Shift of the Frank-loop equilibrium by a biaxial stress

Statement

A (001) layer of a diamond-structure crystal carries a uniform biaxial stress σ, counted positive in tension. An extrinsic Frank loop of radius r lies on a {111} plane inside the layer and exchanges atoms with self-interstitials at temperature T. Let c be the number of interstitials per lattice atom, and let c*(σ) be the value of c in the same stressed layer when it is in equilibrium with its traction-free (001) surface. The supersaturation is defined as S = c/c*(σ).

Under the premises below, the normal stress on every {111} plane is 2σ/3, and the supersaturation in equilibrium with the loop is

S_eq(r, σ) = S_eq(r, 0) exp[−2σΩ/(3kT)],   (1)

where Ω is the volume per atom and k is Boltzmann's constant. Compression raises S_eq and tension lowers it. The factor is the same for all radii and for all four {111} orientations. The concentration in equilibrium with the loop changes by this factor times c*(σ)/c*(0).

Premises and conventions

P1. The crystal has the diamond structure with stress-free cubic lattice parameter a. An alloy is treated as a crystal of identical mean atoms, with a fixed and uniform composition. The axes x, y, z lie along [100], [010], [001], and repeated Cartesian indices are summed.

P2. The layer is flat and coherent with a thick substrate, which fixes its in-plane strain. Both are linearly elastic, and the layer has cubic constants C₁₁, C₁₂, C₄₄. The outer surfaces of the body are free of traction. The loop lies wholly within the uniformly stressed part of the layer.

P3. Each defect acts on the elastic body through an eigenstrain, the stress-free change of shape that it imposes locally. The eigenstrain of the loop is that of the inserted atoms. Eigenstrains, core energies and the stacking-fault energy do not depend on σ.

P4. Formation free energies are kept to first order in σ.

P5. The interstitials are neutral, dilute and non-interacting, and their states are in equilibrium with one another. The loop stays circular and faulted, and the number N of atoms in it is large enough to be treated as continuous.

P6. Formation free energies are counted from the perfect layer, with the atoms of a defect taken from the (001) surface. The interstitial chemical potential μ is therefore zero in equilibrium with that surface.

Proof

Step 1. The stress in the layer

Let a_s be the lattice parameter of the substrate, and define the misfit as f = (a − a_s)/a. Coherence imposes the elastic strains e_xx = e_yy = −f and e_xy = 0. The free surface requires σ_xz = σ_yz = σ_zz = 0. The two shear conditions give e_xz = e_yz = 0, and Hooke's law turns the third into

σ_zz = C₁₁e_zz − 2C₁₂f = 0, so that e_zz = 2(C₁₂/C₁₁)f.

The in-plane components are then σ_xx = σ_yy = −(C₁₁ + C₁₂)f + C₁₂e_zz. Their common value is

σ = −Mf, with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (2)

A layer whose lattice parameter exceeds that of the substrate has f > 0 and is compressed. The stress tensor of the defect-free layer is σ⁰_ij = diag(σ, σ, 0).

On a plane with unit normal n the normal stress is

σ_nn = n_i σ⁰_ij n_j = σ(n_x² + n_y²).

Every {111} normal has the form (±1, ±1, ±1)/√3, so that n_x² = n_y² = 1/3 and

σ_nn = 2σ/3.   (3)

Step 2. The number of atoms in the loop

The cubic cell holds eight atoms, so Ω = a³/8. Along ⟨111⟩ the crystal is a stack of bilayers with period a/√3. An extrinsic Frank loop is a disc of one additional bilayer. It pushes the material on its two sides apart along n by that period, so its Burgers vector is (a/3)⟨111⟩, normal to the disc, with length b = a/√3.

In the (111) plane the primitive translations (a/2)(1, −1, 0) and (a/2)(0, 1, −1) span an area √3a²/4, and a bilayer has two atoms in this area. The number of atoms per unit area is thus 8/(√3a²), which equals b/Ω. A loop of area A = πr² therefore contains

N = Ab/Ω = πr²b/Ω   (4)

atoms.

Step 3. The coupling of a defect to the stress

Introduce a defect with eigenstrain ε*_ij, and let u be the displacement that it causes. It adds the elastic strain

e¹_ij = ½(∂_i u_j + ∂_j u_i) − ε*_ij

to the elastic strain already present. The elastic free energy is quadratic in the total elastic strain and so splits into three parts. The first is the energy of the defect-free body. The second is the self-energy of the defect, which is quadratic in e¹ and, by P2 and P3, independent of σ. The third is the cross term

E_int = ∫σ⁰_ij e¹_ij dV = ∫σ⁰_ij ∂_j u_i dV − ∫σ⁰_ij ε*_ij dV.

Here σ⁰ is the stress field of the whole defect-free body, the integrals extend over layer and substrate, and the symmetry of σ⁰ has been used.

Apply the divergence theorem to the first integral on the right, in the layer and in the substrate separately. The volume terms vanish because mechanical equilibrium gives ∂_j σ⁰_ij = 0. The terms on the outer surfaces vanish because the traction is zero there. The two terms on the interface cancel because displacement and traction are continuous across it. The first integral is therefore zero. In the second, σ⁰ is uniform over the defect and can be taken outside, which leaves

E_int = −σ⁰_ij V_ij, with V_ij = ∫ε*_ij dV.   (5)

The tensor V_ij is the relaxation volume of the defect. By (5), a defect that expands the crystal along a direction of tension lowers the energy.

Step 4. The atoms taken from the surface

By P6 the atoms of a defect come from the (001) surface. Removing a complete atomic layer leaves a surface of the same area and equivalent structure. No traction does work in this removal, and the remaining material keeps its strain because the substrate fixes it. The removed material carries the elastic energy density

w = ½(σ_xx e_xx + σ_yy e_yy) = σ²/M.

The elastic energy given up per atom is Ωσ²/M. This is of second order in σ and is dropped under P4. The first-order stress dependence of a formation free energy is thus given by (5).

Step 5. The free energy of the loop

Spread the opening b of the loop uniformly over a thin slab of thickness h and area A. The eigenstrain in the slab is a pure stretch along n, ε*_ij = (b/h)n_i n_j. Integration over the slab volume Ah removes h, and (4) gives

V_ij = bA n_i n_j = NΩ n_i n_j.

Inserting this in (5) and using (3),

E_int = −NΩσ_nn = −2NΩσ/3.

The shear traction on the plane of the loop does not enter, because the opening has no component in that plane.

Let G₀(N) be the formation free energy of the loop without stress, made up of its fault, core and elastic self-energies. By P3 and Step 3 these are unchanged by σ, so the formation free energy under stress is

G_L(N, σ) = G₀(N) − 2NΩσ/3.   (6)

Step 6. The chemical potential of the interstitials

Label the interstitial states, meaning the types of site and their orientations, by α. Let state α offer p_α sites per lattice atom and hold c_α interstitials per lattice atom, so that c = Σ_α c_α. With V_ij(α) its relaxation volume, (5) gives its formation free energy as

g_α(σ) = g_α(0) − σ[V_xx(α) + V_yy(α)].   (7)

Counting the arrangements of the interstitials on their sites with Stirling's formula, for c_α ≪ p_α, gives the free energy per lattice atom

φ = Σ_α {c_α g_α + kT c_α[ln(c_α/p_α) − 1]}.

By P5 all states share one chemical potential,

μ = ∂φ/∂c_α = g_α + kT ln(c_α/p_α).

Solving for c_α and summing over the states,

c = exp(μ/kT) Σ_α p_α exp[−g_α(σ)/kT].

Equilibrium with the surface means μ = 0, which identifies

c*(σ) = Σ_α p_α exp[−g_α(σ)/kT].   (8)

The ratio of the last two equations is

S = c/c*(σ) = exp(μ/kT).   (9)

The relaxation volumes of the interstitials have cancelled, so (9) has the same form with and without stress.

Step 7. Equilibrium between loop and interstitials

Moving dN atoms from the interstitial population into the loop changes the total free energy by

dG = (∂G_L/∂N − μ)dN.

Equilibrium requires dG = 0. With (6) this gives

μ = G₀′(N) − 2Ωσ/3,

where the prime denotes the derivative with respect to N. Substitution in (9) yields

S_eq(r, σ) = exp[G₀′(N)/kT] exp[−2σΩ/(3kT)].   (10)

The first factor is the value at σ = 0 for the same N, and hence by (4) for the same r. It is S_eq(r, 0), and (1) is proved. No particular form of G₀ has been used. For S > S_eq the coefficient of dN is negative, so growth lowers the free energy; for S < S_eq shrinkage lowers it.

Consequences

Loops of different size and orientation. The stress factor contains neither r nor the signs of the components of n. The stress therefore favours none of the four {111} orientations, and it leaves the ratio S_eq(r₁, σ)/S_eq(r₂, σ) for two loops unchanged. It multiplies the difference of their equilibrium supersaturations by the factor in (1).

The concentration at the loop. Since c_eq = c*(σ)S_eq, equation (1) gives

c_eq(r, σ)/c_eq(r, 0) = [c*(σ)/c*(0)] exp[−2σΩ/(3kT)].

Suppose that every interstitial state has the same isotropic relaxation volume, V_ij = (V_r/3)δ_ij. Then (7) shifts each g_α by −2σV_r/3, and (8) gives c*(σ)/c*(0) = exp[2σV_r/(3kT)]. It follows that

c_eq(r, σ)/c_eq(r, 0) = exp[2σ(V_r − Ω)/(3kT)].   (11)

Compression raises the concentration at the loop if V_r < Ω and lowers it if V_r > Ω, while it raises the supersaturation in both cases.

An effective fault energy. Take as a further premise a fault energy γ per unit area and a constant line energy Γ per unit length of the loop edge, so that G₀ = πr²γ + 2πrΓ. Equation (4) gives NΩ = πr²b, and (6) becomes

G_L = πr²γ_eff + 2πrΓ, with γ_eff = γ − 2σb/3.   (12)

Dividing dG_L/dr = 2πrγ_eff + 2πΓ by dN/dr = 2πrb/Ω gives ∂G_L/∂N, and therefore

S_eq(r, σ) = exp[Ω(γ_eff + Γ/r)/(bkT)].   (13)

This decreases with r towards the limit S_∞ = exp[Ωγ_eff/(bkT)].

The critical radius. In surroundings held at a supersaturation S, equation (9) gives μ = kT ln S. The free energy needed to form a loop from the interstitials is then

ΔG(r) = G_L − μN = 2πrΓ − πr²D, with D = (bkT/Ω) ln S − γ_eff.

For S ≤ S_∞ the quantity D is zero or negative, ΔG rises with r, and a loop of any size lowers the free energy by shrinking. For S > S_∞ the derivative 2π(Γ − rD) vanishes at a maximum of ΔG, with position and height

r* = Γ/D, ΔG* = πΓ²/D.   (14)

The equilibrium is thus unstable: loops larger than r* grow and smaller ones shrink. At fixed S, compression raises γ_eff and lowers D, so it increases both r* and ΔG* as long as D stays positive. A tension greater than 3γ/(2b) makes γ_eff negative, and loops larger than r* then grow even at S = 1.

Numerical illustration

Consider a model of a compressed Si₀.₈Ge₀.₂ layer, coherent with Si(001) and annealed at 800 °C, that is, T = 1073 K. Its elastic constants at this temperature are assumed equal to the compiled values for Si, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018). The other assumed parameters are the lattice parameter a = 0.54 nm, the misfit f = 0.008, the fault energy γ = 0.06 J/m², the line energy Γ = 20 eV/nm, and an isotropic interstitial relaxation volume V_r = 0.8 Ω. The results are those of this model.

The geometry gives Ω = 0.0197 nm³ and b = 0.312 nm. From (2), M = 180 GPa and the stress is σ = −1.44 GPa. By (3) the normal stress on each {111} plane is −0.961 GPa. Each atom added to a loop therefore costs an extra −2σΩ/3 = 0.118 eV. With kT = 0.0925 eV, equation (1) gives

S_eq(r, σ)/S_eq(r, 0) = exp(1.28) = 3.59.

The reference concentration c* is multiplied by 0.360, so the concentration at the loop, equation (11), rises by the smaller factor 1.29.

By (12) the stress raises the effective fault energy from 0.06 J/m² to 0.360 J/m², and the limit S_∞ from 1.29 to 4.63. For a loop of radius r = 10 nm, equation (13) gives S_eq = 5.06 without stress and S_eq = 18.1 in the compressed layer.

Let each layer be held at S = 10, measured against its own c*. The critical radius (14) is then 6.67 nm without stress and 17.7 nm under compression. The loop of radius 10 nm lies between these values: it grows in the unstressed layer and shrinks in the compressed one.

Compression lifts the whole curve of S_eq against r by the same factor, 3.59, so its crossing with the level S = 10 moves from r* = 6.67 nm to 17.7 nm. The curves show (13) on logarithmic axes for σ = 0 and σ = −1.44 GPa, at 800 °C with γ = 0.06 J/m² and Γ = 20 eV/nm. A loop grows where its curve lies below that level and shrinks where it lies above.

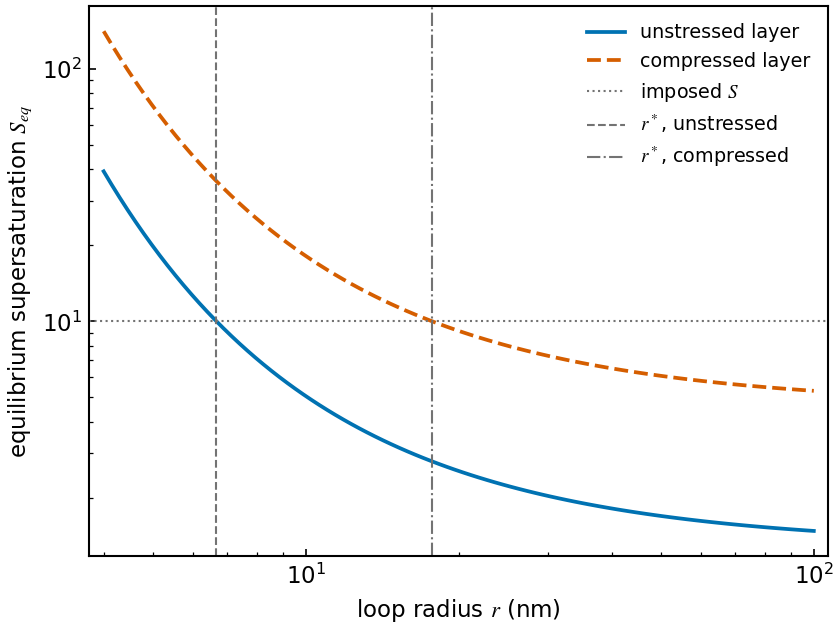

